# Clamped electro-optic coefficient of a strain-softened PbTiO₃ film

## Problem and data

Find the clamped coefficient $r_{333}$ of a model PbTiO₃ film whose Ti–O force constant is softened by strain. Axis 3 is the polar axis.

**Conventions.** The coefficient is defined by $\Delta(\epsilon^{-1})_{ij}=\sum_k r_{ijk}E_k$, with $E$ the static macroscopic field. "Clamped" means fixed strain, with the ions free to move inside the cell. $\epsilon$ is the electronic dielectric tensor, and $\chi=(\epsilon-1)/4\pi$ is the Gaussian susceptibility. Electronic dispersion is left out of the model. At fixed ions, $P_i=\sum_j\chi_{ij}E_j+\sum_{jk}\chi^{(2)}_{ijk}E_jE_k$.

Charge times field is a force in Gaussian and SI units alike. With $\chi$ kept as $(\epsilon-1)/4\pi$, the formulas below therefore also hold for charges in $e$ and fields in V/Å.

**Model.** Pb, Ti and the rigid O₃ group (label O) move along axis 3. At zero macroscopic field, a spring $k_A$ joins Pb to O and a spring $k_B$ joins Ti to O.

| Quantity | Value | Status |
|---|---|---|
| $a$, $c$ | 3.904 Å, 4.152 Å | compiled values, Wikipedia |
| $\epsilon$ (bulk mean, used for $\epsilon_{33}$) | 6.25 | compiled value, He 2017 |
| masses of Pb, Ti, one O | 207.2, 47.867, 15.999 amu | given |
| $k_A$, $k_B$ | 8, 1 eV/Å² | assumed |
| $Z_{Pb}$, $Z_{Ti}$ | 3, 5 (units of $e$) | assumed |
| $g_{Pb}$, $g_{Ti}$ | 0.15, −0.1 Å⁻¹ | assumed |
| $\chi^{(2)}_{333}$ | −3 pm/V | assumed |

Here $g_\kappa=\partial\chi_{33}/\partial\tau_\kappa$ at zero field. Neutrality gives $Z_O=-Z_{Pb}-Z_{Ti}$, and translation invariance gives $g_O=-g_{Pb}-g_{Ti}$. The cell volume is taken as $\Omega=a^2c$.

## Modes

The eigenvectors obey $\sum_\kappa M_\kappa u_{m\kappa}^2=1$, where $M_O$ is the mass of three oxygen atoms. The equations of motion give the two optical frequencies through

$$\omega^4-\omega^2\left[k_A\left(\tfrac1{M_{Pb}}+\tfrac1{M_O}\right)+k_B\left(\tfrac1{M_{Ti}}+\tfrac1{M_O}\right)\right]+k_Ak_B\frac{M_{Pb}+M_{Ti}+M_O}{M_{Pb}M_{Ti}M_O}=0 .$$

The eigenvectors, in the order Pb, Ti, O, are

$$u_m=N_m\left(\frac{k_A}{k_A-\omega_m^2M_{Pb}},\ \frac{k_B}{k_B-\omega_m^2M_{Ti}},\ 1\right),\qquad N_m>0 .$$

The Raman susceptibility is $\alpha_m=\sqrt\Omega\sum_\kappa g_\kappa u_{m\kappa}$, and the mode polarity is $p_m=\sum_\kappa Z_\kappa u_{m\kappa}$.

| $m$ | $\omega_m/2\pi c$ (cm⁻¹) | $\alpha_m$ (Å$^{1/2}$ amu$^{-1/2}$) | $p_m$ ($e$ amu$^{-1/2}$) |
|---|---|---|---|
| 1 | 78.6 | 0.134 | −0.668 |
| 2 | 247 | −0.0744 | −1.21 |

## Attempt: WRONG

> **This attempt is wrong and reaches a wrong answer.**
>
> The coefficient is
> $$r_{333}=-\frac{8\pi\chi^{(2)}_{333}}{\epsilon^2}-\frac{4\pi}{\epsilon^2\sqrt\Omega}\sum_m\frac{\alpha_mp_m}{\omega_m^2}.$$
> An eigenvector has an arbitrary sign. Hence $\alpha_m$ may be taken positive, and $p_m$ may be taken positive as well:
> $$\alpha_mp_m\rightarrow|\alpha_m|\,|p_m| .$$
> The electronic term is 1.93 pm/V and the ionic term is −17.5 pm/V. The answer is $r_{333}$ = −15.6 pm/V.

## Symptom

The ionic term can be found without any eigenvector. In a static field the forces on Pb and Ti balance when

$$\tau_{Pb}-\tau_O=\frac{Z_{Pb}eE}{k_A},\qquad \tau_{Ti}-\tau_O=\frac{Z_{Ti}eE}{k_B}.$$

The force on O then vanishes too, by neutrality. Since the $g_\kappa$ sum to zero, the ionic term is

$$r^{ion}_{333}=-\frac{4\pi e}{\epsilon^2}\left(\frac{g_{Pb}Z_{Pb}}{k_A}+\frac{g_{Ti}Z_{Ti}}{k_B}\right).$$

This gives 14.3 pm/V, whereas the attempt has −17.5 pm/V. The two values differ in sign.

## Faulty line

The fault is the replacement $\alpha_mp_m\rightarrow|\alpha_m||p_m|$. Both factors are linear in the same $u_m$. Under $u_m\rightarrow-u_m$ they change sign together, and

$$\alpha_mp_m\rightarrow(-\alpha_m)(-p_m)=\alpha_mp_m .$$

One free sign per mode can make one factor positive. The sign of the other then follows. For mode 1 the product is negative, so no choice of $u_1$ makes both factors positive.

## Mended derivation

**Step 1: ionic response.** Write the displacements as $\tau_{\kappa\beta}=\sum_mQ_mu_m(\kappa\beta)$. For harmonic ions at fixed strain, the part of the energy per cell that depends on $Q_m$ is, to the order needed,

$$U=\sum_m\left(\tfrac12\omega_m^2Q_m^2-Q_m\sum_kp_{mk}E_k\right),\qquad p_{mk}=\sum_{\kappa\beta}Z^*_{\kappa,k\beta}u_m(\kappa\beta),$$

with the charge unit included in $Z^*$. The frequencies are those at zero macroscopic field (TO). Setting $\partial U/\partial Q_m=0$ gives $\partial Q_m/\partial E_k=p_{mk}/\omega_m^2$. Rigid translations have $p_m=0$ and $\alpha_m=0$, so the sum runs over optical modes.

**Step 2: change of the dielectric tensor.** At fixed ions, $\partial P_i/\partial E_j=\chi_{ij}+2\sum_k\chi^{(2)}_{ijk}E_k$, because $\chi^{(2)}$ is symmetric in its last two indices. With $\partial\chi_{ij}/\partial Q_m=\alpha_{m,ij}/\sqrt\Omega$,

$$\frac{d\epsilon_{ij}}{dE_k}=8\pi\chi^{(2)}_{ijk}+\frac{4\pi}{\sqrt\Omega}\sum_m\frac{\alpha_{m,ij}\,p_{mk}}{\omega_m^2}.$$

**Step 3: change of the inverse.** Differentiating $\epsilon\,\epsilon^{-1}=1$ gives $d(\epsilon^{-1})=-\epsilon^{-1}(d\epsilon)\,\epsilon^{-1}$. Therefore

$$\boxed{r_{ijk}=-8\pi\left[\epsilon^{-1}\chi^{(2)}_k\epsilon^{-1}\right]_{ij}-\frac{4\pi}{\sqrt\Omega}\sum_m\frac{\left[\epsilon^{-1}\alpha_m\epsilon^{-1}\right]_{ij}p_{mk}}{\omega_m^2}}$$

where $\alpha_m$ and $p_m$ are built from the same $u_m$.

**Step 4: the film.** The signed table entries give these contributions to $r_{333}$:

| Term | Contribution (pm/V) |
|---|---|
| electronic | 1.93 |
| mode 1 | 15.9 |
| mode 2 | −1.62 |
| **total** | **16.2** |

The two mode terms add up to the eigenvector-free value found above.

**Zincblende check.** Take one triply degenerate TO mode with its eigenvectors polarised along the cubic axes. Symmetry leaves one mode in $r_{41}=r_{231}$, with $\alpha=\alpha_{23}$ and $p=p_1$:

$$r_{41}=r_{41}^{el}(1+C),\qquad r_{41}^{el}=-\frac{8\pi\chi^{(2)}_{231}}{\epsilon^2},\qquad C=\frac{\alpha p}{2\sqrt\Omega\,\omega^2\chi^{(2)}_{231}} .$$

The sign of $C$ thus depends on the product $\alpha p$, which the slip would force to be positive.

## Size of the error

Subtracting the correct sum from the wrong one leaves the modes with a negative product:

$$r^{wrong}_{333}-r_{333}=-\frac{8\pi}{\epsilon^2\sqrt\Omega}\sum_{\alpha_mp_m<0}\frac{|\alpha_mp_m|}{\omega_m^2}.$$

In the model film this is mode 1 alone. The error is −31.8 pm/V, which is 1.96 times the correct coefficient in magnitude, and it reverses the sign of the answer.

For an unsoftened film with an assumed $k_B$ of 2 eV/Å² and all other data unchanged, the same slip costs −15.0 pm/V. Softening the Ti–O spring therefore multiplies the error by 2.12.

The correct and the wrong coefficient lie on opposite sides of zero throughout, and they move apart as the Ti–O spring softens. Both are plotted against $k_B$ from the softened film at 1 eV/Å² to the unsoftened one at 2 eV/Å², with $k_A$ held at 8 eV/Å² and all other data as in the first table.

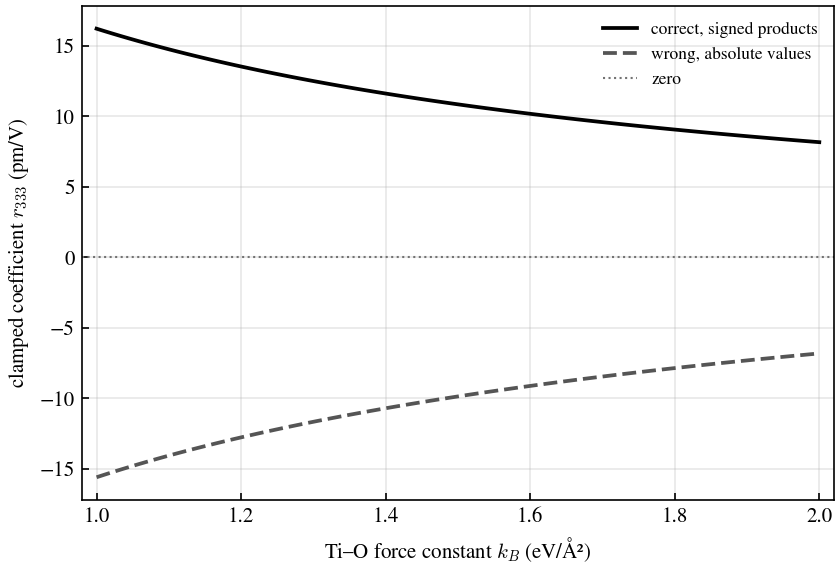

**Answer for the model film:** $r_{333}$ = 16.2 pm/V.